THERMALISATION LENGTH FROM CONTINUOUS SLOWING DOWN AND DIFFUSION

Problem

An electron is released in a resist with kinetic energy E₀ and is followed until its energy has fallen to a cut-off E₁. Its transport mean free path is λ_tr(E), and its energy loss per unit path length is S(E).

(a) Find the length of its path.
(b) Find how the correlation between its directions decays along the path.
(c) Express the mean-square distance between its starting point and its end point as an integral over the path.
(d) Show that this mean-square distance tends to twice the integral of λ_tr/S from E₁ to E₀ when many scatterings occur in each energy interval. Give the condition a quantitative form.
(e) Solve the cases of a constant and of a linearly falling transport mean free path.
(f) Obtain the distribution of end points in the diffusion approximation, and the blur of a periodic pattern.
(g) Evaluate the results for an electron of 6 eV in a model polymer.

Premises and conventions

P1. The medium is unbounded, homogeneous and isotropic, and no macroscopic field acts in it. The electron is a classical point particle that moves along straight lines between scatterings. It is not captured before it reaches E₁, and any further electrons that it sets free are not followed.

P2. The slowing down is continuous. On a path element ds the electron loses the energy S(E) ds, with no fluctuation. The function S is continuous and positive for E₁ ≤ E ≤ E₀. All energy loss is contained in S, so a scattering changes the direction and leaves the energy as it is.

P3. Scatterings are independent random events. The probability of one on a path element ds is ds/λ(E), where λ > 0 is the mean free path. The distribution of the deflection angle θ depends on E and not on the earlier course of the electron, and the azimuth φ about the incoming direction is uniformly distributed. The mean cosine g(E) = ⟨cos θ⟩ is less than 1. Both λ and g are continuously differentiable for E₁ ≤ E ≤ E₀.

P4. The electron starts at the origin, in a direction that is uniformly distributed over the sphere.

The path length from the start is s. The position vector is r(s), and the unit vector u(s) = dr/ds is the direction of motion. Angle brackets denote the average over the random directions and scatterings, and a prime denotes d/ds. The symbol ∫[a, b] stands for the integral from a to b. The thermalisation length is defined as r_th = √⟨r²⟩, with r taken at the point where the energy equals E₁.

Solution

(a) The path length

Step 1. By P2 the energy obeys

    dE/ds = −S(E),   E(0) = E₀.   (1)

Since S is positive, E decreases strictly with s, and each energy between E₁ and E₀ belongs to one path length. Separating the variables gives ds = −dE/S(E). The path length at which the energy reaches E₁ is therefore

    L = ∫[E₁, E₀] dE/S(E),   (2)

where the minus sign has been absorbed by interchanging the limits. Equation (1) contains no random quantity. Every electron thus has the same energy at a given s and the same total path L, whatever its sequence of directions. For any continuous function F of the energy, the same substitution gives

    ∫[0, L] F(E(s)) ds = ∫[E₁, E₀] F(E) dE/S(E).   (3)

(b) The correlation of directions

Step 2. Consider one scattering with incoming direction u. Choose unit vectors e₁ and e₂ perpendicular to u and to each other. The outgoing direction is

    u_out = u cos θ + (e₁ cos φ + e₂ sin φ) sin θ.

By P3 the azimuth is uniform, so cos φ and sin φ average to zero. The average over θ then leaves

    ⟨u_out⟩ = g u.   (4)

Step 3. Fix a path length ξ and the direction u(ξ) there. For s ≥ ξ let ū(s) be the mean direction of the electrons that had this direction at ξ. Between s and s + ds an electron goes unscattered with probability 1 − ds/λ and is scattered once with probability ds/λ. The probability of two or more scatterings is of order ds². These probabilities do not depend on the direction, and (4) is linear in u, so to first order in ds

    ū(s + ds) = (1 − ds/λ) ū(s) + (ds/λ) g ū(s).

Subtracting ū(s) and dividing by ds gives

    dū/ds = −ū/λ_tr,   (5)

in which the transport mean free path is defined by

    λ_tr(E) = λ(E)/[1 − g(E)].   (6)

Step 4. Write ℓ(s) = λ_tr(E(s)), with the end values ℓ₀ = λ_tr(E₀) and ℓ₁ = λ_tr(E₁). Count the path in units of the local transport mean free path:

    τ(s) = ∫[0, s] dξ/ℓ(ξ),
    N = τ(L) = ∫[E₁, E₀] dE/(S λ_tr).   (7)

The energy integral follows from (3), and N is the number of transport mean free paths in the whole path. Because τ′ = 1/ℓ, the solution of (5) is ū(s) = u(ξ) exp[τ(ξ) − τ(s)]. Take the scalar product with u(ξ), use u(ξ)·u(ξ) = 1, and average over u(ξ). The answer to (b) is

    ⟨u(s)·u(ξ)⟩ = exp[τ(ξ) − τ(s)]   for s ≥ ξ.   (8)

The correlation falls by a factor e for each transport mean free path travelled.

(c) The mean-square distance

Step 5. The position is the integral of the direction, r(L) = ∫[0, L] u(s) ds. Its square is the integral of u(s)·u(ξ) over the square region 0 ≤ s ≤ L, 0 ≤ ξ ≤ L. The limits are not random, by Step 1, so the average may be taken under the integral signs. The integrand is symmetric in s and ξ, so the region ξ > s contributes as much as the region ξ < s. With (8), the mean-square distance Q = ⟨r(L)²⟩ is

    Q = 2 ∫[0, L] ds ∫[0, s] dξ exp[τ(ξ) − τ(s)].   (9)

This is the answer to (c). It rests on P1 to P4 and holds for any number of scatterings.

Step 6. Call the inner integral h(s). By (8) it is the mean projection of the position on the current direction:

    h(s) = ⟨r(s)·u(s)⟩ = exp[−τ(s)] ∫[0, s] exp[τ(ξ)] dξ.   (10)

The integrand is positive, so h ≥ 0. Differentiate the product in (10). The first factor contributes −h/ℓ, and the upper limit of the integral contributes 1. Equation (9) is therefore equivalent to

    h′ = 1 − h/ℓ,   h(0) = 0,   Q = 2 ∫[0, L] h ds.   (11)

(d) The limit of many scatterings

Step 7. Define a length Λ by

    Λ² = 2 ∫[0, L] ℓ ds = 2 ∫[E₁, E₀] (λ_tr/S) dE,   (12)

where the second form follows from (3). The task is to compare Q with Λ². Multiplying the differential equation in (11) by ℓ and rearranging gives h = ℓ − ℓh′. Integrate this from 0 to L and multiply by 2:

    Q = Λ² − 2 ∫[0, L] ℓ h′ ds.

Integrate the last term by parts. The boundary term at s = 0 vanishes because h(0) = 0, and there remains

    Q = Λ² − 2ℓ₁ h(L) + 2 ∫[0, L] ℓ′ h ds.   (13)

The difference between Q and Λ² thus consists of an end term and a term due to the variation of ℓ. The next two steps bound them.

Step 8. By the chain rule and (1), ℓ′ = −S dλ_tr/dE. Define the pure number

    ε = maximum of |ℓ′| = maximum of S |dλ_tr/dE|,   (14)

taken over the whole path, and suppose that ε < 1. To bound h, introduce w = h − ℓ/(1 − ε). By (11),

    w′ = 1 − h/ℓ − ℓ′/(1 − ε).

Substituting h/ℓ = w/ℓ + 1/(1 − ε) gives

    w′ + w/ℓ = −(ε + ℓ′)/(1 − ε) ≤ 0,

where the inequality holds because ℓ′ ≥ −ε. The left side equals exp(−τ) times the derivative of w exp(τ). Hence w exp(τ) does not increase along the path. It starts at the negative value −ℓ₀/(1 − ε), so w stays negative, and

    0 ≤ h(s) ≤ ℓ(s)/(1 − ε).   (15)

Step 9. Since h ≥ 0 and |ℓ′| ≤ ε, the last term of (13) has a magnitude of at most 2ε ∫[0, L] h ds, which is εQ. By (15), the end term −2ℓ₁h(L) lies between −2ℓ₁²/(1 − ε) and 0. Taking both terms at their upper limits, and then both at their lower limits, gives

    Q ≤ Λ² + εQ,
    Q ≥ Λ² − 2ℓ₁²/(1 − ε) − εQ.

Solve each inequality for Q and divide by Λ². With the abbreviation δ = 2ℓ₁²/Λ², the result is

    (1 − ε − δ)/(1 − ε²) ≤ Q/Λ² ≤ 1/(1 − ε).   (16)

Step 10. It remains to relate δ to the number N. Since ds = ℓ dτ, the derivative of ln ℓ with respect to τ equals ℓ′, which is at most ε. Integrating from τ to N gives ln(ℓ₁/ℓ) ≤ ε(N − τ), that is, ℓ ≥ ℓ₁ exp[−ε(N − τ)]. For ε > 0, inserting this in (12) gives

    Λ² = 2 ∫[0, N] ℓ² dτ ≥ ℓ₁² [1 − exp(−2εN)]/ε.

It follows that

    δ ≤ 2ε/[1 − exp(−2εN)] = 2ε + 2ε/[exp(2εN) − 1].

The inequality exp(2εN) − 1 ≥ 2εN then yields

    δ ≤ 2ε + 1/N.   (17)

For ε = 0 the length ℓ is constant, so Λ² = 2ℓ²N and δ = 1/N, and (17) holds as well.

Step 11. Let ε tend to 0 and N to infinity. By (17), δ tends to 0, and both bounds in (16) tend to 1. Hence Q/Λ² tends to 1, and the required result is

    r_th² = ⟨r²⟩ ≈ Λ² = 2 ∫[E₁, E₀] λ_tr(E)/S(E) dE.   (18)

Its range of validity is P1 to P4 together with ε ≪ 1 and N ≫ 1. Its error is bounded by (16).

The two inequalities are the quantitative form of "many scatterings in each energy interval". The energy lost over one transport mean free path is Sλ_tr. By (14), ε ≪ 1 says that this loss is small compared with λ_tr/|dλ_tr/dE|, the energy scale on which λ_tr changes. By (7), N ≫ 1 says that the whole interval from E₀ to E₁ contains many transport mean free paths. Both conditions count transport mean free paths, and by (6) each of these contains on average 1/(1 − g) scatterings.

Two consequences follow from (12). First, Λ² is twice the path length multiplied by the average of λ_tr along the path. Second, Λ² is additive: if the energy range is cut at an intermediate energy, the values of Λ² for the two parts add up to the value for the whole. Each energy interval dE contributes 2λ_tr dE/S, so it weighs more where the direction persists longer or the energy is lost more slowly.

(e) Two cases in closed form

Step 12. Let ℓ be constant, so that ε = 0, N = L/ℓ and Λ² = 2ℓL. The solution of (11) is h = ℓ[1 − exp(−s/ℓ)]. Integrating it gives

    Q = 2ℓL − 2ℓ²[1 − exp(−N)],
    Q/Λ² = 1 − [1 − exp(−N)]/N.   (19)

For large N the ratio tends to 1, in agreement with (18). For small N, expansion of the exponential gives Q = L²(1 − N/3 + …), whose leading term is the squared length of a straight flight. The ratio Q/Λ² then tends to 0, so the condition N ≫ 1 cannot be dropped from (18).

Step 13. Let ℓ fall linearly along the path, ℓ = ℓ₀ − εs, with 0 < ε < 1 and ℓ₁ > 0. The integrals (7) and (12) are elementary:

    ε = (ℓ₀ − ℓ₁)/L,   N = (1/ε) ln(ℓ₀/ℓ₁),   Λ² = (ℓ₀ + ℓ₁) L.   (20)

The function ℓ/(1 − ε) satisfies the differential equation in (11), since both sides then equal −ε/(1 − ε). The homogeneous equation h′ = −h/ℓ is solved by exp(−τ). The combination that vanishes at s = 0 is

    h = [ℓ − ℓ₀ exp(−τ)]/(1 − ε).   (21)

With ℓ′ = −ε the last term of (13) equals −εQ, so that (1 + ε)Q = Λ² − 2ℓ₁h(L). Inserting (21) at s = L gives

    Q = [(1 − ε)Λ² − 2ℓ₁² + 2ℓ₀ℓ₁ exp(−N)]/(1 − ε²).   (22)

The first two terms in the bracket reproduce the lower bound of (16). In this case Q lies above that bound by 2ℓ₀ℓ₁ exp(−N)/(1 − ε²).

(f) The distribution of end points

Step 14. Let f(r, u, s) be the probability density of position and direction at path length s. Let K(u, a) be the probability density, per unit solid angle, that a scattering turns the direction a into u. By P1 and P3, f changes through straight flight, through scattering out of u and through scattering into u:

    ∂f/∂s + u·∇f = (1/λ) [∫ K(u, a) f(r, a, s) dΩ_a − f].   (23)

The integral of K over u is 1, and by (4) the integral of uK over u is g a. Define the density n = ∫ f dΩ, the current j = ∫ u f dΩ and the tensor Πᵢₖ = ∫ uᵢuₖ f dΩ, where i and k label Cartesian components. Integrate (23) over u. The two scattering terms cancel, which leaves

    ∂n/∂s + ∇·j = 0.   (24)

Next multiply (23) by uᵢ and integrate over u. The scattering terms give (g − 1)jᵢ/λ, so by (6)

    ∂jᵢ/∂s + Σₖ ∂Πᵢₖ/∂xₖ = −jᵢ/ℓ.   (25)

Step 15. To close these equations, add one premise.

P5 (diffusion approximation). In (25), Πᵢₖ is replaced by its value for an isotropic distribution of directions, and the term ∂jᵢ/∂s is dropped.

For isotropic directions the mean of uᵢuₖ vanishes for i ≠ k. The three means of uᵢ² are equal and add up to 1, so each diagonal element of Π is n/3. Equation (25) becomes

    j = −(ℓ/3) ∇n.   (26)

Inserting this in (24) gives ∂n/∂s = (ℓ/3)∇²n. The varying coefficient is removed by the new variable η = (1/3) ∫[0, s] ℓ(ξ) dξ, which has the dimension of an area. Since dη = (ℓ/3) ds,

    ∂n/∂η = ∇²n,   with η = Λ²/6 at s = L.   (27)

For an electron of speed v, the path element is ds = v dt in the time t. The same equation then reads ∂n/∂t = D∇²n with the diffusion coefficient D = vλ_tr/3, and Λ² = 6 ∫ D dt over the time of slowing down.

Step 16. By P4, n is concentrated at the origin when η = 0. Consider the function G(x) = (4πη)^(−1/2) exp(−x²/(4η)). Differentiation shows that ∂G/∂η and ∂²G/∂x² both equal [x²/(4η²) − 1/(2η)] G. Its integral over x is 1, and its variance is 2η, which vanishes as η tends to 0. The product G(x)G(y)G(z) therefore satisfies (27) and the initial condition. At the end of the path it is

    n(r) = [3/(2πΛ²)]^(3/2) exp[−3r²/(2Λ²)].   (28)

The end points have a Gaussian distribution, with the standard deviation

    σ = Λ/√3   (29)

along each axis. The three variances add up to ⟨r²⟩ = 3σ² = Λ², so diffusion reproduces (18).

Step 17. The reason for this agreement follows from (25). Multiply that equation by xᵢ, sum over i and integrate over space. By the definition of j, the integral of r·j is ⟨r·u⟩ = h. Integrate the term in Π by parts; there is no surface term, because f vanishes beyond the distance s from the origin. This term becomes minus the integral of the trace of Π. The trace is n, whose integral is 1. The outcome is h′ − 1 = −h/ℓ, which is the differential equation of (11).

The isotropic replacement in P5 preserves the trace and thus leaves this equation unchanged. Dropping ∂j/∂s removes h′ and leaves h = ℓ, which turns Q into Λ². The bounds (16) are therefore also bounds on the error that P5 makes in the mean-square distance.

Step 18. Let many independent electrons be released with a density proportional to 1 + C cos(2πx/p), uniform in y and z. Here p is the pitch and C, between 0 and 1, is the contrast. Equation (27) is linear, so it holds for their summed density. Try a density proportional to 1 + C T(η) cos(2πx/p), with T(0) = 1. Substitution gives dT/dη = −(2π/p)² T, and so T = exp(−4π²η/p²). At the end of the path η = σ²/2, and the contrast of the end points is C multiplied by

    T = exp(−2π²σ²/p²) = exp[−2π²Λ²/(3p²)].   (30)

Setting T = 1/2 and solving for p gives the pitch at which half of the contrast is lost:

    p_half = πσ √(2/ln 2).   (31)

Equations (28) to (31) rest on P1 to P5.

(g) Numerical illustration

An electron starts with E₀ = 6 eV and is followed down to E₁ = 0.1 eV. The medium is a model polymer that stands in for polystyrene and obeys P1 to P4. Its parameters are all assumed, so the results are those of the model and not of the material. The assumed values are:

    energy loss per path length, constant: S = 0.2 eV/nm;
    mean cosine of the deflection, constant: g = 0.2;
    mean free path, linear in E: λ = 0.8 nm at E₀ and 0.4 nm at E₁.

By (6), the transport mean free path falls from ℓ₀ = 1 nm to ℓ₁ = 0.500 nm. By (2), the path length is

    L = (E₀ − E₁)/S = 29.5 nm.

Because S is constant, E is linear in s. Then ℓ is linear in s as well, and Step 13 applies. Equation (20) gives ε = 0.0169 and N = 40.9, and the mean number of scatterings is N/(1 − g) = 51.1. Both ε and 1/N are small compared with 1, as (18) requires. The integral in (18) is

    Λ² = (ℓ₀ + ℓ₁)(E₀ − E₁)/S = 44.25 nm²,

so the thermalisation length in the limit of many scatterings is

    Λ = 6.65 nm.

To bound the error, compute δ = 2ℓ₁²/Λ² = 0.0113. The inequalities (16) become

    0.972 ≤ Q/Λ² ≤ 1.017.

The closed form (22) gives Q = 43.01 nm² and Q/Λ² = 0.972, which agrees with the lower bound to the figures shown. Without the limit of many scatterings the thermalisation length is thus r_th = √Q = 6.56 nm, and Λ exceeds it by 1.4 percent.

The number N is varied in the plot of Q/Λ² by changing the path length, with ℓ falling linearly between the fixed values ℓ₀ = 1 nm and ℓ₁ = 0.500 nm, so that ε = ln(ℓ₀/ℓ₁)/N. The closed form (22) lies between the bounds (16) and merges with the lower one after a few transport mean free paths. As N grows, all three curves approach 1, the limit (18), and the model polymer at N = 40.9 is already close to it.

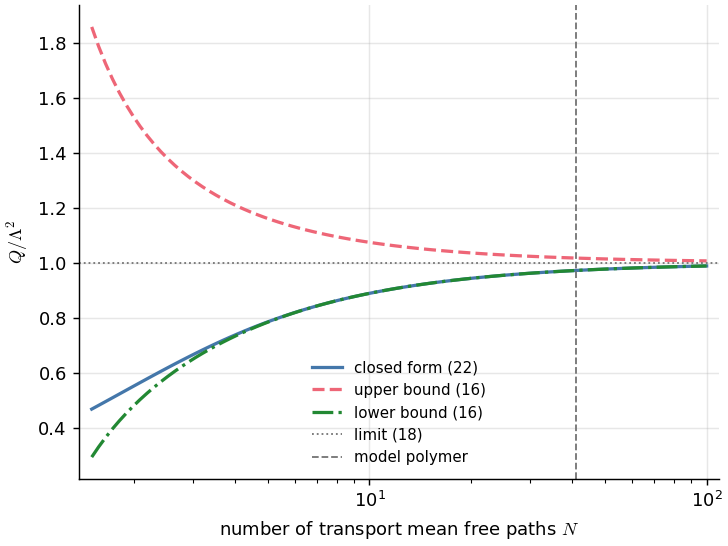

With P5 added, (29) gives a blur of σ = 3.84 nm along each axis. By (30), a pattern of released electrons with a pitch of 32 nm keeps the fraction T = 0.753 of its contrast in the distribution of end points. By (31), the slowing down from 6 eV to 0.1 eV in this model halves the contrast at a pitch of 20.5 nm.